\section{Premises and results}

The components of an angular momentum do not commute, and this places a floor under the sum of their variances. We derive that floor for all three components and for the two components that span a plane. The derivation rests on three premises.

First, angular momentum is measured in units of $\hbar$. The components $J_x$, $J_y$, $J_z$ are then dimensionless Hermitian operators with
\begin{equation}\label{eq:comm}
[J_x,J_y]=iJ_z,\qquad [J_y,J_z]=iJ_x,\qquad [J_z,J_x]=iJ_y .
\end{equation}
A rotation by an angle $\theta$ about a unit vector $\mathbf u$ is the unitary operator $\exp(-i\theta\,\mathbf u\cdot\mathbf J)$, under which $\mathbf J$ transforms as a vector.

Second, the system occupies a single multiplet with quantum number $j$, one of the values $\frac12,1,\frac32,\dots$ The multiplet is spanned by the $2j+1$ orthonormal states $|j,m\rangle$ with $m=-j,-j+1,\dots,j$, and on it
\begin{equation}\label{eq:casimir}
J_x^2+J_y^2+J_z^2=j(j+1),\qquad J_z|j,m\rangle=m|j,m\rangle .
\end{equation}
With the Condon--Shortley phase convention, the ladder operators $J_\pm=J_x\pm iJ_y$ act as
\begin{equation}\label{eq:ladder}
\begin{gathered}
J_+|j,m\rangle=b_m|j,m+1\rangle,\qquad J_-|j,m\rangle=b_{m-1}|j,m-1\rangle,\\
b_m=\sqrt{(j-m)(j+m+1)} .
\end{gathered}
\end{equation}

Third, the state is any density matrix $\rho$ on this multiplet, pure or mixed. An observable $O$ has the mean $\langle O\rangle=\mathrm{Tr}(\rho O)$ and the variance $(\Delta O)^2=\langle O^2\rangle-\langle O\rangle^2$. Each variance describes the scatter of that observable over identically prepared copies of the system.

The two quantities to be bounded are
\begin{equation}
V_3=(\Delta J_x)^2+(\Delta J_y)^2+(\Delta J_z)^2,\qquad V_2=(\Delta J_x)^2+(\Delta J_y)^2 .
\end{equation}
We shall show that $V_3\ge j$, with equality precisely for the rotated copies of $|j,j\rangle$. We shall also show that the minimum $C_j$ of $V_2$ is $\frac14$ for $j=\frac12$, is $\frac7{16}$ for $j=1$, and grows as $j^{2/3}$ for large $j$.

Two standard theorems are used repeatedly. The variational principle says that the mean of a Hermitian operator is at least its lowest eigenvalue, and that a ground state attains this value. Robertson's inequality says that two observables obey $\Delta O\,\Delta O'\ge\frac12|\langle[O,O']\rangle|$.

\section{The bound for three components}

Add the three variances. By \eqref{eq:casimir} the mean squares sum to $j(j+1)$ in every state, so
\begin{equation}\label{eq:V3}
V_3=j(j+1)-|\langle\mathbf J\rangle|^2 .
\end{equation}
Making $V_3$ small is therefore the same task as making the mean spin vector $\langle\mathbf J\rangle$ long.

If the mean spin vanishes, $V_3=j(j+1)$, which exceeds $j$. Otherwise let $\mathbf n$ be the unit vector along it, and let $R$ be a rotation that takes the $z$ axis to $\mathbf n$. The operator $\mathbf n\cdot\mathbf J=RJ_zR^\dagger$ has the eigenvalues $m$ and the eigenvectors $R|j,m\rangle$. Let $p_m$ be the probability of finding the system in $R|j,m\rangle$. The $p_m$ are non-negative and sum to one, so
\begin{equation}\label{eq:length}
|\langle\mathbf J\rangle|=\langle\mathbf n\cdot\mathbf J\rangle=\sum_m m\,p_m=j-\sum_m(j-m)\,p_m\le j .
\end{equation}
Inserting this in \eqref{eq:V3} gives the first result,
\begin{equation}\label{eq:bound3}
V_3\ge j(j+1)-j^2=j .
\end{equation}

Equality requires the last sum in \eqref{eq:length} to vanish. Its terms are non-negative, and $j-m$ is positive for $m<j$, so equality forces $p_j=1$. A density matrix that gives probability one to a single vector is the projector on that vector. The state is thus the pure state $R|j,j\rangle$. Conversely, every state $R|j,j\rangle$ has a mean spin of length $j$ and hence $V_3=j$. Equality in \eqref{eq:bound3} holds if and only if the state is a rotated $|j,j\rangle$. Such states are called coherent spin states.

The coherent state along $x$ will serve as a reference. It is an eigenstate of $J_x$, so $\Delta J_x=0$. A rotation about $x$ changes it by a phase factor, so the other two variances are equal. Since they add up to $j$,
\begin{equation}\label{eq:coherent}
(\Delta J_y)^2=(\Delta J_z)^2=\frac j2,\qquad V_2=\frac j2 .
\end{equation}

\section{Two components: reduction to an eigenvalue problem}

Robertson's inequality gives $V_2\ge2\,\Delta J_x\,\Delta J_y\ge|\langle J_z\rangle|$. The right side depends on the state and is zero whenever the mean spin lies in the $xy$ plane. A bound that is independent of the state comes from minimising $V_2$ directly:
\begin{equation}
C_j=\min_\rho V_2 .
\end{equation}
The minimum exists because $V_2$ is a continuous function on the closed and bounded set of density matrices of finite size. By \eqref{eq:coherent}, $C_j\le j/2$.

The variational principle does not apply to $V_2$ as it stands, because $V_2$ contains squares of means and is not the mean of a fixed operator. We remove this obstacle by measuring the scatter about a freely chosen point $(a,0)$ of the plane. For real $a\ge0$ define
\begin{equation}\label{eq:H}
H(a)=(J_x-a)^2+J_y^2=j(j+1)+a^2-J_z^2-2aJ_x ,
\end{equation}
where the second form uses \eqref{eq:casimir}. Let $\varepsilon_j(a)$ be the lowest eigenvalue of $H(a)$. Expanding the squares shows that, in any state,
\begin{equation}\label{eq:meanH}
\langle H(a)\rangle=V_2+\bigl(\langle J_x\rangle-a\bigr)^2+\langle J_y\rangle^2 .
\end{equation}

Apply \eqref{eq:meanH} first to a ground state of $H(a)$. The two squares are non-negative, so this state has $V_2\le\varepsilon_j(a)$. Hence $C_j\le\varepsilon_j(a)$ for every $a$.

Next take a state that attains $C_j$. A rotation about $z$ changes neither $\langle J_x^2+J_y^2\rangle$ nor $\langle J_x\rangle^2+\langle J_y\rangle^2$, so it leaves $V_2$ unchanged. We may therefore turn the state until $\langle J_y\rangle=0$ and $\langle J_x\rangle\ge0$. With the choice $a=\langle J_x\rangle$ both squares in \eqref{eq:meanH} vanish, and the variational principle gives $C_j=\langle H(a)\rangle\ge\varepsilon_j(a)$. The two inequalities together yield
\begin{equation}\label{eq:Cj}
V_2\ge C_j=\min_{a\ge0}\varepsilon_j(a) .
\end{equation}
A search over all states has become a search over one real number, with one matrix eigenvalue to be found at each value.

Let $a_*$ be a value of $a$ at which the minimum is reached. The ground state of $H(a_*)$ has $\langle H(a_*)\rangle=C_j$, while its $V_2$ cannot lie below $C_j$. By \eqref{eq:meanH} it therefore has $V_2=C_j$, $\langle J_x\rangle=a_*$ and $\langle J_y\rangle=0$. It is an optimal state, and $a_*$ is its mean spin in the plane. From \eqref{eq:length} we get $a_*\le j$. At $a=0$ the lowest eigenvalue is $j(j+1)-j^2=j$, which exceeds $j/2$, so $a_*$ is not zero. Thus
\begin{equation}\label{eq:range}
0<a_*\le j .
\end{equation}

\section{The cases $j=\frac12$ and $j=1$}

For $j=\frac12$ the operator $J_z^2$ equals $\frac14$ times the identity, so $H(a)=\frac12+a^2-2aJ_x$. The lowest eigenvalue belongs to the eigenvalue $+\frac12$ of $J_x$:
\begin{equation}\label{eq:Chalf}
\varepsilon_{1/2}(a)=\frac12+a^2-a=\frac14+\Bigl(a-\frac12\Bigr)^2,\qquad C_{1/2}=\frac14 .
\end{equation}
The optimal state is the coherent state along $x$, in agreement with \eqref{eq:coherent}.

For $j=1$ form the combinations $|\pm\rangle=(|1,1\rangle\pm|1,-1\rangle)/\sqrt2$, on both of which $J_z^2=1$. With $J_x=(J_++J_-)/2$ and $b_0=b_{-1}=\sqrt2$, equation \eqref{eq:ladder} gives
\begin{equation}
J_x|+\rangle=|1,0\rangle,\qquad J_x|1,0\rangle=|+\rangle,\qquad J_x|-\rangle=0 .
\end{equation}
The state $|-\rangle$ is thus an eigenvector of $H(a)$ with eigenvalue $1+a^2$. On the remaining pair $|+\rangle$, $|1,0\rangle$, the operator $H(a)$ is the matrix
\begin{equation}
\begin{pmatrix}1+a^2&-2a\\-2a&2+a^2\end{pmatrix},
\end{equation}
whose eigenvalues are $\frac32+a^2\pm r$ with $r=\sqrt{\frac14+4a^2}$. Because $r\ge\frac12$, the lower of these is the lowest of all three. Substituting $a^2=r^2/4-\frac1{16}$ and completing the square gives
\begin{equation}
\varepsilon_1(a)=\frac7{16}+\frac{(r-2)^2}{4},\qquad C_1=\frac7{16} .
\end{equation}
The minimum lies at $r=2$, that is at $a_*=\sqrt{15}/4$. There the ground state has amplitudes on $|+\rangle$ and $|1,0\rangle$ in the ratio $\sqrt5:\sqrt3$, so the optimal state is
\begin{equation}
\frac14\Bigl(\sqrt5\,|1,1\rangle+\sqrt6\,|1,0\rangle+\sqrt5\,|1,-1\rangle\Bigr).
\end{equation}
Its $V_2$ is below the value $\frac12$ of the coherent state along $x$. We call a state with $V_2<j/2$ planar squeezed.

\section{A Schr\"odinger equation for every $j$}

The matrix $H(a)$ has $2j+1$ rows. To follow its lowest eigenvalue to large $j$, we convert it into a differential operator in which $j$ is a parameter. Introduce an auxiliary real variable $x$, unrelated to the spatial axis of that name, and assign to each spin state $\sum_m c_m|j,m\rangle$ the function
\begin{equation}\label{eq:P}
P(x)=\sum_m c_m\,u_m(x),\qquad u_m(x)=\binom{2j}{j+m}^{1/2}e^{mx} .
\end{equation}
The exponentials are linearly independent, so different states give different functions.

Differentiation multiplies $u_m$ by $m$ and therefore represents $J_z$. Neighbouring binomial coefficients obey
\begin{equation}
\binom{2j}{j+m+1}=\frac{j-m}{j+m+1}\binom{2j}{j+m},
\end{equation}
from which $e^x(j-m)u_m=b_mu_{m+1}$ and $e^{-x}(j+m)u_m=b_{m-1}u_{m-1}$. Comparison with \eqref{eq:ladder} gives the correspondence
\begin{equation}
J_z\to\frac{d}{dx},\qquad J_\pm\to e^{\pm x}\Bigl(j\mp\frac{d}{dx}\Bigr),\qquad J_x\to j\cosh x-\sinh x\,\frac{d}{dx} .
\end{equation}
By \eqref{eq:H}, an eigenvector of $H(a)$ with eigenvalue $\varepsilon$ becomes a solution of
\begin{equation}\label{eq:ode}
-P''+2a\sinh x\,P'+\bigl[j(j+1)+a^2-2aj\cosh x\bigr]P=\varepsilon P ,
\end{equation}
where primes denote derivatives.

To remove the first derivative, write $P=e^{a\cosh x}\phi$. Then
\begin{equation}
\begin{aligned}
P'&=e^{a\cosh x}\bigl[\phi'+a\sinh x\,\phi\bigr],\\
P''&=e^{a\cosh x}\bigl[\phi''+2a\sinh x\,\phi'+(a\cosh x+a^2\sinh^2x)\,\phi\bigr].
\end{aligned}
\end{equation}
On insertion in \eqref{eq:ode} the terms in $\phi'$ cancel, and $\phi$ is multiplied on the left side by
\begin{equation}
a^2\sinh^2x+a^2-(2j+1)\,a\cosh x+j(j+1).
\end{equation}
Put $K=j+\frac12$, so that $j(j+1)=K^2-\frac14$, and use $\sinh^2x+1=\cosh^2x$. The factor becomes a perfect square minus $\frac14$, and
\begin{equation}\label{eq:schr}
-\phi''+W(x)^2\phi=\Bigl(\varepsilon+\frac14\Bigr)\phi,\qquad W(x)=a\cosh x-K .
\end{equation}
This is a one-dimensional Schr\"odinger equation with the potential $W^2$.

We must still check that the ground state of the matrix becomes the ground state of \eqref{eq:schr}. For $a>0$ the matrix $H(a)$ is tridiagonal in the basis $|j,m\rangle$, and all its elements $-ab_m$ next to the diagonal are negative. For a large enough constant $\mu$, the matrix $\mu-H(a)$ has non-negative entries and links every $m$ to its neighbours. By the Perron--Frobenius theorem its largest eigenvalue, which belongs to the ground state of $H(a)$, has an eigenvector with all $c_m>0$.

The corresponding $P$ is positive by \eqref{eq:P}, and so is $\phi=e^{-a\cosh x}P$. This $\phi$ is normalisable, since $e^{-a\cosh x}$ falls faster than any of the exponentials in $P$ can grow. The potential $W^2$ rises without limit on both sides, and by Sturm's oscillation theorem an eigenfunction without nodes in such a potential is the ground state. The lowest eigenvalue of \eqref{eq:schr} is therefore $\varepsilon_j(a)+\frac14$. Combining this with \eqref{eq:Cj}, \eqref{eq:range} and the variational principle gives
\begin{equation}\label{eq:functional}
C_j+\frac14=\min_{a>0}\,\min_\phi\int\bigl(\phi'^2+W^2\phi^2\bigr)\,dx,\qquad\int\phi^2\,dx=1 .
\end{equation}
Here $\phi$ is real, and integrals without limits run over the whole real line. Equation \eqref{eq:functional} holds for every $j$, and any normalised trial function inserted in it gives an upper bound on $C_j$.

\section{The Gaussian upper bound}

Take a trial function whose square is a normal distribution of variance $s$,
\begin{equation}
\phi(x)^2=(2\pi s)^{-1/2}\,e^{-x^2/(2s)} .
\end{equation}
Since $\phi'=-x\phi/(2s)$, the derivative term in \eqref{eq:functional} equals $1/(4s)$. The average of $e^{kx}$ over this distribution is $e^{k^2s/2}$. Hence $\cosh x$ has the average $e^{s/2}$, and $\cosh^2x$ has the average $(1+e^{2s})/2=e^s\cosh s$. The potential term is
\begin{equation}
\int W^2\phi^2\,dx=a^2e^s\cosh s-2aKe^{s/2}+K^2 .
\end{equation}
This quadratic in $a$ is smallest at $a=Ke^{-s/2}/\cosh s$, where it equals $K^2(1-1/\cosh s)$.

A term-by-term comparison of the power series shows that $\cosh s\le e^{s^2/2}$. It follows that $1/\cosh s\ge e^{-s^2/2}\ge1-s^2/2$, and so
\begin{equation}
C_j+\frac14\le\frac1{4s}+\frac{K^2s^2}{2} .
\end{equation}
The first term penalises a narrow function and the second a wide one. The derivative of their sum vanishes at $s^3=K^{-2}/4$, where the first term is $(K/4)^{2/3}$ and the second is half as large. Therefore, for every $j$,
\begin{equation}\label{eq:gauss}
C_j+\frac14\le G,\qquad G=\kappa_GK^{2/3},\qquad\kappa_G=\frac{3}{2^{7/3}}=0.595 .
\end{equation}
The minimum of $V_2$ thus grows no faster than $j^{2/3}$, whereas the coherent value \eqref{eq:coherent} grows as $j$.

\section{The large-$j$ limit}

To establish the power $\frac23$ and its coefficient we need upper and lower bounds that meet as $j\to\infty$. Both involve a quartic oscillator that does not contain $j$. For real $\alpha$ define
\begin{equation}\label{eq:quartic}
h(\alpha)=-\frac{d^2}{dt^2}+\Bigl(\frac{t^2}{2}-\alpha\Bigr)^2,\qquad\kappa=\inf_\alpha\lambda(\alpha),
\end{equation}
where $\lambda(\alpha)$ is the lowest eigenvalue of $h(\alpha)$ and $\inf$ denotes the greatest lower bound.

\subsection{The limit from above}

The best Gaussian above has a width $\sqrt s$ proportional to $K^{-1/3}$. Accordingly, fix a number $\alpha$ and a smooth normalised function $f(t)$ that vanishes outside a finite interval, and use in \eqref{eq:functional}
\begin{equation}\label{eq:scale}
t=K^{1/3}x,\qquad\phi(x)=K^{1/6}f(t),\qquad a=K-\alpha K^{1/3},
\end{equation}
with $K$ large enough that $a>0$. The Taylor expansion of $\cosh x$ gives, uniformly on that interval,
\begin{equation}
W=K^{1/3}\Bigl(\frac{t^2}{2}-\alpha\Bigr)+O(K^{-1/3}) .
\end{equation}
The derivative term is $K^{2/3}\int f'^2\,dt$. The integral in \eqref{eq:functional}, divided by $K^{2/3}$, therefore tends to the mean of $h(\alpha)$ in the state $f$. By the choice of $f$ and $\alpha$ this mean can be brought as close to $\kappa$ as we wish. Hence
\begin{equation}\label{eq:limsup}
\limsup_{j\to\infty}\frac{C_j+\frac14}{K^{2/3}}\le\kappa .
\end{equation}

\subsection{A lower bound in terms of the mean spin}

Now set $a=a_*$. By \eqref{eq:range} we have $0<a_*<K$, so there is an $x_0>0$ with $\cosh x_0=K/a_*$, and $W=a_*(\cosh x-\cosh x_0)$. The function $\cosh x-x^2/2$ increases with $|x|$, because $\sinh x>x$ for $x>0$. Between $x_0$ and $x$, therefore, $\cosh x$ changes by at least as much as $x^2/2$, and
\begin{equation}
W^2\ge a_*^2\Bigl(\frac{x^2}{2}-\frac{x_0^2}{2}\Bigr)^2 .
\end{equation}
By the variational principle, lowering the potential cannot raise the lowest eigenvalue. With the lowered potential, the substitution $t=a_*^{1/3}x$ turns the operator in \eqref{eq:schr} into $a_*^{2/3}h(\alpha)$ with $\alpha=a_*^{2/3}x_0^2/2$. Since $\lambda(\alpha)\ge\kappa$,
\begin{equation}\label{eq:lowera}
C_j+\frac14\ge\kappa\,a_*^{2/3} .
\end{equation}

\subsection{The mean spin of the optimal state}

It remains to show that $a_*/K$ tends to one. We do so by proving that the wells of the potential need a minimum width, which a small $a_*$ cannot provide.

Let $\phi$ be the normalised ground state of \eqref{eq:schr} at $a=a_*$. The two terms in \eqref{eq:functional} are non-negative, so by \eqref{eq:gauss} each is at most $G$. The bound on the derivative term limits the height of $\phi$. Integrating $(\phi^2)'=2\phi\phi'$ from either end of the line, averaging the two results and using the Cauchy--Schwarz inequality, we find
\begin{equation}\label{eq:height}
\phi(x)^2=\int_{-\infty}^x\phi\phi'\,dy-\int_x^\infty\phi\phi'\,dy\le\int|\phi\phi'|\,dy\le\sqrt G .
\end{equation}

The bound on the potential term limits where $\phi$ can be. Put $\delta=\sqrt{2G}$, let $S$ be the set of points with $|W|\le\delta$, and let $\ell$ be its total length. Outside $S$ the potential exceeds $2G$, so the part of $\int\phi^2\,dx$ that lies outside is at most $\frac12$. At least half lies inside, and with \eqref{eq:height} this requires
\begin{equation}\label{eq:width}
\ell\,\sqrt G\ge\frac12 .
\end{equation}

Take $K$ large enough that $K>\delta+8\sqrt2\,G$. This is possible because $\delta$ grows as $K^{1/3}$ and $G$ as $K^{2/3}$. Suppose first that $a_*<K-\delta$. Then $W(0)<-\delta$, and $S$ consists of two intervals, across each of which $W$ changes by $2\delta$. On them $a_*\cosh x\ge K-\delta$, so the slope obeys
\begin{equation}
|W'|=\sqrt{a_*^2\cosh^2x-a_*^2}\ge\sqrt{(K-\delta)^2-a_*^2} .
\end{equation}
The length of each interval is at most $2\delta$ divided by the smallest slope, which gives
\begin{equation}
\ell\le\frac{4\delta}{\sqrt{(K-\delta)^2-a_*^2}} .
\end{equation}
Together with \eqref{eq:width}, this says that the square root is at most $8\delta\sqrt G=8\sqrt2\,G$. Solving for $a_*$,
\begin{equation}\label{eq:A}
a_*\ge A,\qquad A=\sqrt{(K-\delta)^2-2(8G)^2} .
\end{equation}
In the remaining case, $a_*\ge K-\delta$, the same inequality holds because $A<K-\delta$.

Equations \eqref{eq:gauss}, \eqref{eq:lowera} and \eqref{eq:A} now enclose the minimum from both sides:
\begin{equation}\label{eq:bracket}
\kappa A^{2/3}-\frac14\le C_j\le G-\frac14\qquad\text{for }K>\delta+8\sqrt2\,G .
\end{equation}
As $j\to\infty$, both $\delta/K$ and $G/K$ tend to zero, so $A/K\to1$. The lower bound then meets \eqref{eq:limsup}, and since $K/j\to1$,
\begin{equation}\label{eq:limit}
\lim_{j\to\infty}\frac{C_j}{j^{2/3}}=\kappa .
\end{equation}

\subsection{The coefficient}

The argument that led to \eqref{eq:width} also proves that $\kappa$ is positive. Apply it to $h(\alpha)$, with $\lambda=\lambda(\alpha)$ in place of $G$. The set on which $|t^2/2-\alpha|\le\sqrt{2\lambda}$ has a length of at most $4(2\lambda)^{1/4}$, whatever the value of $\alpha$. Hence $4(2\lambda)^{1/4}\sqrt\lambda\ge\frac12$, which gives $\kappa\ge2^{-13/3}$.

The value of $\kappa$ follows from a matrix calculation. As a basis take the normalised Hermite functions, the eigenfunctions of $-d^2/dt^2+t^2$ with eigenvalues $2n+1$. In this basis
\begin{equation}
\langle n|t^2|n\rangle=n+\frac12,\qquad\langle n+2|t^2|n\rangle=\frac12\sqrt{(n+1)(n+2)} .
\end{equation}
The matrix is symmetric, and its other elements vanish. The matrix of $-d^2/dt^2$ has the same diagonal and the opposite off-diagonal elements. The matrix of $t^4$ is the square of that of $t^2$, formed before the basis is truncated. The ground state in a symmetric potential is even, so even $n$ suffice.

Diagonalising $h(\alpha)=-d^2/dt^2+t^4/4-\alpha t^2+\alpha^2$ in the first 30 even functions and minimising the lowest eigenvalue numerically over $\alpha$ gives
\begin{equation}\label{eq:kappa}
\kappa=0.5698\qquad\text{at}\qquad\alpha_*=0.347 .
\end{equation}
A basis of 20 even functions gives the same $\kappa$ to within one part in a million. The Gaussian trial function thus yields the correct power of $j$, with a coefficient $\kappa_G$ that is $4.5$ percent above the limit.

The limit \eqref{eq:limit} fixes how far planar squeezing can go at large $j$, and the figure compares its leading term $\kappa j^{2/3}$ and the Gaussian bound $G-\frac14$ with the coherent value $j/2$ on logarithmic axes. The exact minima $C_{1/2}=\frac14$ and $C_1=\frac7{16}$, shown as points, lie on and just below the coherent line, where the leading term still overestimates them. As $j$ grows, the Gaussian bound and the leading term run close together with slope $\frac23$ and fall ever further below the coherent line of slope one.

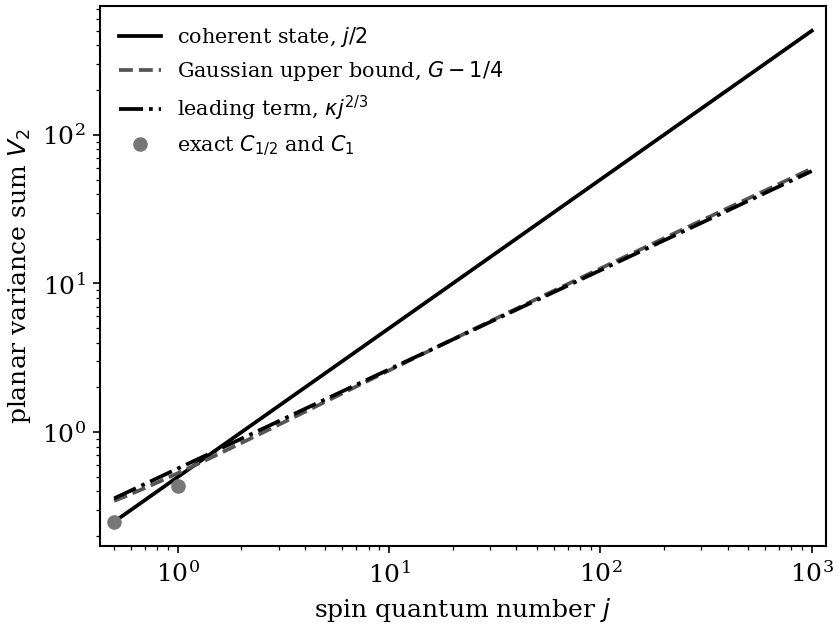

\section{Illustration: planar squeezing of a million cold atoms}

Consider a model cloud of $N=1000000$ cold atoms. We assume that each atom is confined to two internal levels, so that it acts as a spin $\frac12$, and that the internal state of the cloud is symmetric under every exchange of atoms. The collective spin $\mathbf J$ is the sum of the atomic spins, and $J_z$ is half the difference between the populations of the two levels.

The state with all atoms in the upper level has $m=N/2$ and is annihilated by $J_+$. Repeated application of $J_-$ generates from it one symmetric state for each of the $N+1$ possible populations, and these span all symmetric states. The cloud therefore occupies a single multiplet with $j=N/2=5.00 \times 10^{5}$, as the second premise requires.

By \eqref{eq:bound3}, no state of the cloud has $V_3$ below $5.00 \times 10^{5}$. The coherent state along $x$ attains this value. By \eqref{eq:coherent} it has $\Delta J_y=\Delta J_z=500$ and $V_2=N/4=2.50 \times 10^{5}$.

A smaller $V_2$ requires entanglement. In a product state the variances of the atoms add, and each atom contributes at least $C_{1/2}=\frac14$ by \eqref{eq:Chalf}, so $V_2\ge N/4$. By the law of total variance, the variance of a mixture is at least the weighted mean of the variances of its parts. Mixtures of product states, which are by definition the unentangled states, therefore obey $V_2\ge N/4$ as well.

For the optimal state, \eqref{eq:gauss} gives $G=3750.0$ and hence $\delta=86.6$. The condition in \eqref{eq:bracket} is met, and \eqref{eq:A} gives $A/j=0.9962$. With $\kappa$ from \eqref{eq:kappa}, the enclosure \eqref{eq:bracket} reads
\begin{equation}
3580.3\le C_j\le3749.8 .
\end{equation}
By \eqref{eq:Cj}, $\varepsilon_j(a)$ at any $a$ is a further upper bound. Solving \eqref{eq:schr} numerically on a grid at $a=K-\alpha_*K^{1/3}$ gives $\varepsilon_j(a)=3589.4$, which narrows the enclosure to
\begin{equation}
3580.3\le C_j\le3589.4 .
\end{equation}
The leading term from \eqref{eq:limit}, $\kappa j^{2/3}=3589.6$, agrees with the upper end to better than one part in a thousand. At that upper end, $V_2$ is smaller than the coherent value by a factor of $69.7$. Expressed as $10\log_{10}$ of the variance ratio, the reduction is $18.4$ dB.

Since $V_2$ is unchanged by rotations about $z$, each component $J_\theta=J_x\cos\theta+J_y\sin\theta$ of the optimal state has a variance of at most $C_j$, so that
\begin{equation}
\Delta J_\theta\le\sqrt{\varepsilon_j(a)}=59.9 .
\end{equation}
The mean spin $a_*\ge A$ meanwhile keeps at least $99.6$ percent of its greatest possible length.

The scatter moves into the third component. Robertson's inequality with \eqref{eq:comm} gives $\Delta J_y\,\Delta J_z\ge a_*/2$, and therefore
\begin{equation}
\Delta J_z\ge\frac{A}{2\sqrt{\varepsilon_j(a)}}=4157,
\end{equation}
compared with $500$ in the coherent state. The state of the cloud that minimises the planar sum $V_2$ thus has a three-component sum $V_3\ge(\Delta J_z)^2$ of more than $34$ times the minimum $j$.